\section{Selectivity chain for a multilayer mask stack}

A mask stack transfers a pattern downward one layer at a time. Each intermediate layer is first etched through an opening in the layer above it and then serves as the mask for the layer below it. Its thickness therefore enters two budgets: it sets the etch time of one step and the available mask of the next. Linking these budgets from the bottom of the stack to the top gives the smallest usable thickness of the top mask.

\subsection{Conventions and premises}

Number the layers from the top. Layer $0$ is the patterned top mask, layers $1,\dots,N-1$ are intermediate masks, and layer $N$ is the target. Layer $k$ has thickness $h_k$. Step $k$ etches layer $k$ through openings in layer $k-1$, with $k=1,\dots,N$.

The derivation rests on five premises.

\begin{enumerate}
\item In step $k$ the exposed top of layer $k-1$ recedes vertically at a constant rate $m_k>0$. Facets and nonuniformity are excluded from this rate and enter later as thickness reserves.
\item Layer $k$ is etched at the bottom of the opening at a rate $v_k>0$. For $k<N$ this rate is constant. For the target it may depend on the depth $z$ already reached, $v_N=v_N(z)$.
\item The main etch of step $k$ takes the time $t_k$ needed to etch through $h_k$. An overetch of duration $d_k t_k$ follows, with $d_k\ge 0$, and the mask rate stays $m_k$. Thus $d_k$ is a fraction of the main-etch time.
\item The overetch of step $k$ leaves the next layer unrecessed, so step $k+1$ has to etch the full thickness $h_{k+1}$.
\item Before step $k+1$, whatever remains of layer $k-1$ is removed without loss of layer $k$. Layer $k$ is then the sole mask in step $k+1$.
\end{enumerate}

A step is successful if its mask lasts until the end of the overetch. Exhaustion at exactly that moment counts as success, because the layer underneath has then lost nothing.

\subsection{The budget of one step}

The main-etch time follows from $dt=dz/v_k$:
\begin{equation}
t_k=\int_0^{h_k}\frac{dz}{v_k(z)} .
\label{eq:time}
\end{equation}
The selectivity of layer $k$ to the layer above it is defined as the mean etch rate of layer $k$ divided by the mask rate in the same step:
\begin{equation}
S_k=\frac{h_k/t_k}{m_k}.
\label{eq:sel}
\end{equation}
For a constant $v_k$, equation \eqref{eq:time} gives $t_k=h_k/v_k$, and \eqref{eq:sel} reduces to the rate ratio $S_k=v_k/m_k$.

The mask is exposed for the main etch and the overetch together, a time $(1+d_k)t_k$. Its loss is
\begin{equation}
\Delta_k=m_k(1+d_k)t_k=\frac{1+d_k}{S_k}\,h_k ,
\label{eq:loss}
\end{equation}
where the second form uses $m_kt_k=h_k/S_k$ from \eqref{eq:sel}. Define the demand factor
\begin{equation}
g_k=\frac{1+d_k}{S_k}.
\label{eq:g}
\end{equation}
It is the mask thickness consumed per unit thickness of layer $k$. If all earlier steps have succeeded, the mask enters step $k$ with its full thickness $h_{k-1}$ by premise 5, and the step then succeeds if and only if
\begin{equation}
h_{k-1}\ge g_k h_k ,\qquad k=1,\dots,N .
\label{eq:step}
\end{equation}
The complete transfer succeeds if and only if all $N$ inequalities hold.

\subsection{Selectivity of a layered or deep target}

Let the target consist of films $i$ with total thickness fractions $f_i$, where $\sum_i f_i=1$. Let film $i$ etch at the constant rate $v_{N,i}$ in one plasma whose mask rate is $m_N$. The individual selectivities are $s_i=v_{N,i}/m_N$. The integral \eqref{eq:time} becomes a sum of film times,
\begin{equation}
t_N=\sum_i\frac{f_ih_N}{v_{N,i}}
   =\frac{h_N}{m_N}\sum_i\frac{f_i}{s_i},
\end{equation}
and inserting it into \eqref{eq:sel} gives
\begin{equation}
\frac{1}{S_N}=\sum_i\frac{f_i}{s_i}.
\label{eq:harm}
\end{equation}
The correct average is thus the thickness-weighted harmonic mean. Mask losses add, and the loss in each film is proportional to $1/s_i$.

The same definition handles an etch that slows with depth. Take a homogeneous target with the model rate $v_N(z)=v_0/(1+z/\ell)$, where $\ell$ is the depth at which the rate has fallen to half of $v_0$. Then
\begin{equation}
t_N=\frac{1}{v_0}\int_0^{h_N}\left(1+\frac{z}{\ell}\right)dz
=\frac{h_N}{v_0}\left(1+\frac{h_N}{2\ell}\right),
\end{equation}
so that
\begin{equation}
S_N=\frac{v_0/m_N}{1+h_N/(2\ell)} .
\label{eq:arde}
\end{equation}
In this model $S_N$ falls as the target gets thicker, and the mask loss $g_Nh_N$ grows faster than in proportion to $h_N$. Its logarithmic slope is
\begin{equation}
\frac{d\ln(g_Nh_N)}{d\ln h_N}
=\frac{1+h_N/\ell}{1+h_N/(2\ell)}>1 .
\end{equation}
A selectivity obtained for one target depth must therefore be recomputed from \eqref{eq:arde} before it is used for another depth. For a fixed target, $S_N$ is a fixed number, and the chain below applies unchanged.

\subsection{Linking the steps}

Introduce the cumulative factors
\begin{equation}
G_0=1,\qquad G_k=\prod_{j=1}^{k}g_j ,
\label{eq:G}
\end{equation}
and the surplus of each mask layer beyond its own loss,
\begin{equation}
a_k=h_k-g_{k+1}h_{k+1},\qquad k=0,\dots,N-1 .
\label{eq:surplus}
\end{equation}
The success conditions \eqref{eq:step} say that every $a_k\ge 0$. Multiply \eqref{eq:surplus} by $G_k$ and use $G_kg_{k+1}=G_{k+1}$:
\begin{equation}
G_ka_k=G_kh_k-G_{k+1}h_{k+1}.
\end{equation}
Summing from $k=0$ to $N-1$ cancels all intermediate terms on the right and leaves $G_0h_0-G_Nh_N$. Since $G_0=1$,
\begin{equation}
h_0=G_Nh_N+\sum_{k=0}^{N-1}G_ka_k .
\label{eq:identity}
\end{equation}
All $G_k$ are positive and all $a_k$ are nonnegative in a successful transfer. The sum is therefore nonnegative, and
\begin{equation}
\boxed{\,h_0\ \ge\ h_N\prod_{k=1}^{N}\frac{1+d_k}{S_k}\,}
\label{eq:chain}
\end{equation}
This is the selectivity chain. The thickness $h_N$ carries the unit of length, and every factor in the product is dimensionless.

\subsection{When the bound is reached}

Equality in \eqref{eq:chain} requires the sum in \eqref{eq:identity} to vanish. Because each term is nonnegative and each $G_k$ is positive, every surplus must be zero. Solving $a_k=0$ upward from the target gives the thicknesses
\begin{equation}
h_k^{\min}=h_N\prod_{j=k+1}^{N}g_j ,\qquad k=0,\dots,N-1 .
\label{eq:min}
\end{equation}
Such a stack satisfies all conditions \eqref{eq:step} with equality, so the bound is attainable.

The product is thus the smallest top-mask thickness when the intermediate layers may be chosen freely. If they are already fixed, the top mask must satisfy the first inequality of \eqref{eq:step} directly:
\begin{equation}
h_0\ge g_1h_1 .
\label{eq:fixed}
\end{equation}
The remaining inequalities give $g_1h_1\ge G_Nh_N$, so \eqref{eq:fixed} is at least as demanding as \eqref{eq:chain}. A thicker intermediate layer protects the layer below it for longer, but it also takes longer to open and consumes more of the mask above it. A top mask that satisfies the product can consequently fail on a stack with generous intermediate layers.

\subsection{Reserves for facets and nonuniformity}

Suppose that layer $k$ must keep at least a thickness $\rho_k\ge0$ beyond the loss \eqref{eq:loss}. The requirement is $a_k\ge\rho_k$, and \eqref{eq:identity} gives
\begin{equation}
h_0\ge G_Nh_N+\sum_{k=0}^{N-1}G_k\rho_k .
\label{eq:reserve}
\end{equation}
A reserve in the top mask counts in full because $G_0=1$. A reserve in layer $k\ge1$ adds to the thickness that step $k$ must open and so thickens each mask above it in turn. It reaches the top multiplied by $G_k$. Equality holds when each layer has exactly its reserve:
\begin{equation}
h_k=g_{k+1}h_{k+1}+\rho_k .
\label{eq:recursion}
\end{equation}
In practice one starts with $h_N$ and applies \eqref{eq:recursion} from the bottom to the top.

\subsection{How a change in one step propagates}

For a stack without surplus, \eqref{eq:min} shows that $g_k$ appears in the thicknesses $h_0,\dots,h_{k-1}$ and in no layer below them. At fixed overetch fractions and fixed target thickness,
\begin{equation}
\frac{\partial\ln h_0^{\min}}{\partial\ln S_k}=-1,
\qquad
\frac{\partial\ln h_0^{\min}}{\partial d_k}=\frac{1}{1+d_k}.
\end{equation}
The same relative loss of selectivity costs the top mask the same factor in whichever step it occurs. The consequences for the other layers differ: a loss in step $N$ thickens every mask layer, whereas a loss in step $1$ thickens the top mask alone.

The chain also decides whether intermediate masks reduce the thickness of the top mask. If the top mask were used directly on the target, with selectivity $S_{\mathrm d}$ and the same overetch fraction $d_N$, it would need the thickness $(1+d_N)h_N/S_{\mathrm d}$. The minimum stack needs a thinner top mask if and only if
\begin{equation}
\prod_{k=1}^{N-1}g_k<\frac{S_N}{S_{\mathrm d}} ,
\label{eq:benefit}
\end{equation}
which follows by dividing $G_N<(1+d_N)/S_{\mathrm d}$ by $g_N$.

\subsection{If the top mask is retained in the second step}

Premise 5 gives no credit to a remainder of layer $0$ during step $2$. Relax it for this one step, with $N\ge3$ and $h_2$ fixed. After step $1$ a thickness
\begin{equation}
y=h_0-g_1h_1\ge0
\end{equation}
is left on layer $1$. Let it recede at the rate $m_{02}$ in step $2$, and define $q=m_2/m_{02}$. The remainder lasts for $y/m_{02}$, and layer $1$ then lasts for $h_1/m_2$. Together they must cover the time $(1+d_2)t_2$. Multiplication by $m_2$ turns this condition into
\begin{equation}
qy+h_1\ge g_2h_2 .
\label{eq:retained}
\end{equation}
Insert $h_1\ge g_2h_2-qy$ into $h_0=y+g_1h_1$:
\begin{equation}
h_0\ge g_1g_2h_2+(1-g_1q)\,y .
\label{eq:credit}
\end{equation}
If $g_1q\le1$, the right-hand side is smallest at $y=0$, and the retained remainder cannot lower the minimum of $h_0$. If $g_1q>1$, a thicker remainder combined with a thinner layer $1$ gives a smaller $h_0$ than the chain. Premise 5 is then essential to the bound.

\subsection{Numerical illustration: resist, SiON and amorphous carbon over an oxide-nitride stack}

Consider a model stack with $N=3$. Layer $0$ is resist, layer $1$ is SiON, layer $2$ is amorphous carbon, and layer $3$ is the oxide-nitride target. The target has 24 pairs, each with 25~nm of oxide and 35~nm of nitride, so $h_3=$ 1440~nm. All selectivities and reserves below are assumed parameters, and the resulting thicknesses belong to this model.

\paragraph{Target selectivity.} The assumed selectivities to carbon are 8 for oxide and 5 for nitride, independent of depth. The oxide fraction is 0.417, and \eqref{eq:harm} gives $S_3=$ 5.93.

\paragraph{Minimum stack.} The assumed selectivity of carbon to SiON is $S_2=$ 12, and that of SiON to resist is $S_1=$ 1.5. With the specified overetch fractions, equations \eqref{eq:g} and \eqref{eq:min} give the following values.

\begin{center}
\begin{tabular}{llllll}
Step & Layer opened & $d_k$ & $S_k$ & $g_k$ & Minimum mask above it (nm)\\
\hline
3 & oxide-nitride & 0.2 & 5.93 & 0.203 & carbon: 292\\
2 & carbon & 0.3 & 12 & 0.108 & SiON: 31.6\\
1 & SiON & 0.3 & 1.5 & 0.867 & resist: 27.4
\end{tabular}
\end{center}

The product bound for the resist is therefore 27.4~nm. Resist used directly on the target, with an assumed selectivity $S_{\mathrm d}=$ 3, would have to be 576~nm thick. Condition \eqref{eq:benefit} is fulfilled.

\paragraph{Stack with reserves.} Let the assumed reserves be 60~nm of carbon, 8~nm of SiON and 15~nm of resist. The recursion \eqref{eq:recursion} gives 352~nm of carbon, 46.1~nm of SiON and 54.9~nm of resist. The resist thickness divides according to \eqref{eq:reserve} into 27.4~nm for the bare chain, 15~nm for its own reserve, 6.93~nm for the SiON reserve and 5.63~nm for the carbon reserve.

\paragraph{A resist that meets the product but fails.} Put 35~nm of resist on this reserved stack. It exceeds the product bound, yet opening the 46.1~nm of SiON with its overetch consumes 39.9~nm. The resist runs out at an overetch fraction of 0.139, before the specified 0.3 is reached. Condition \eqref{eq:fixed} detects this failure.

\paragraph{Retained resist.} Return to the minimum stack and let the carbon step etch carbon and resist with an assumed rate ratio of 1. Then $q=$ 0.0833 and $g_1q=$ 0.0722, which is below 1. If the SiON were halved and retained resist had to supply the missing protection, \eqref{eq:credit} would require 203~nm of resist instead of 27.4~nm. For these parameters the resist minimum stays at the value set by the selectivity chain.

When can retained resist make a thinner SiON layer worthwhile? The smallest resist thickness is plotted against $h_1$ for assumed carbon-to-resist rate ratios of 5 and 20, with the carbon fixed at 292 nm and the other selectivities and overetch fractions unchanged. Below $h_1=$ 31.6 nm, thinning the SiON raises the resist requirement above the chain value of 27.4 nm at the lower ratio, where $g_1q<1$, but takes it below that value at the higher ratio, where $g_1q>1$; for thicker SiON the two curves coincide and rise.

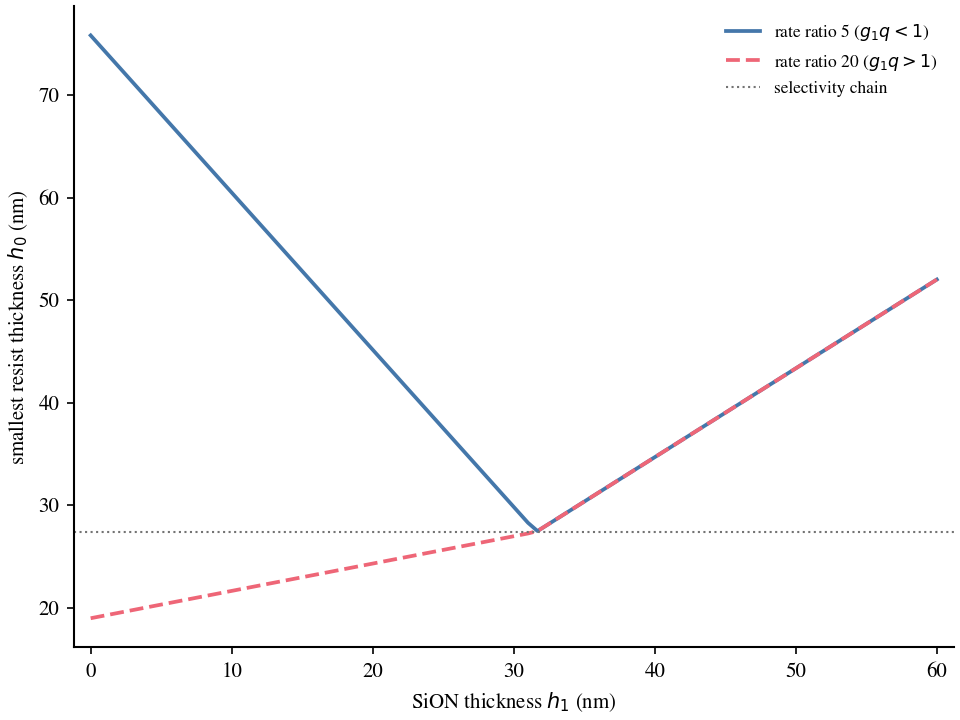

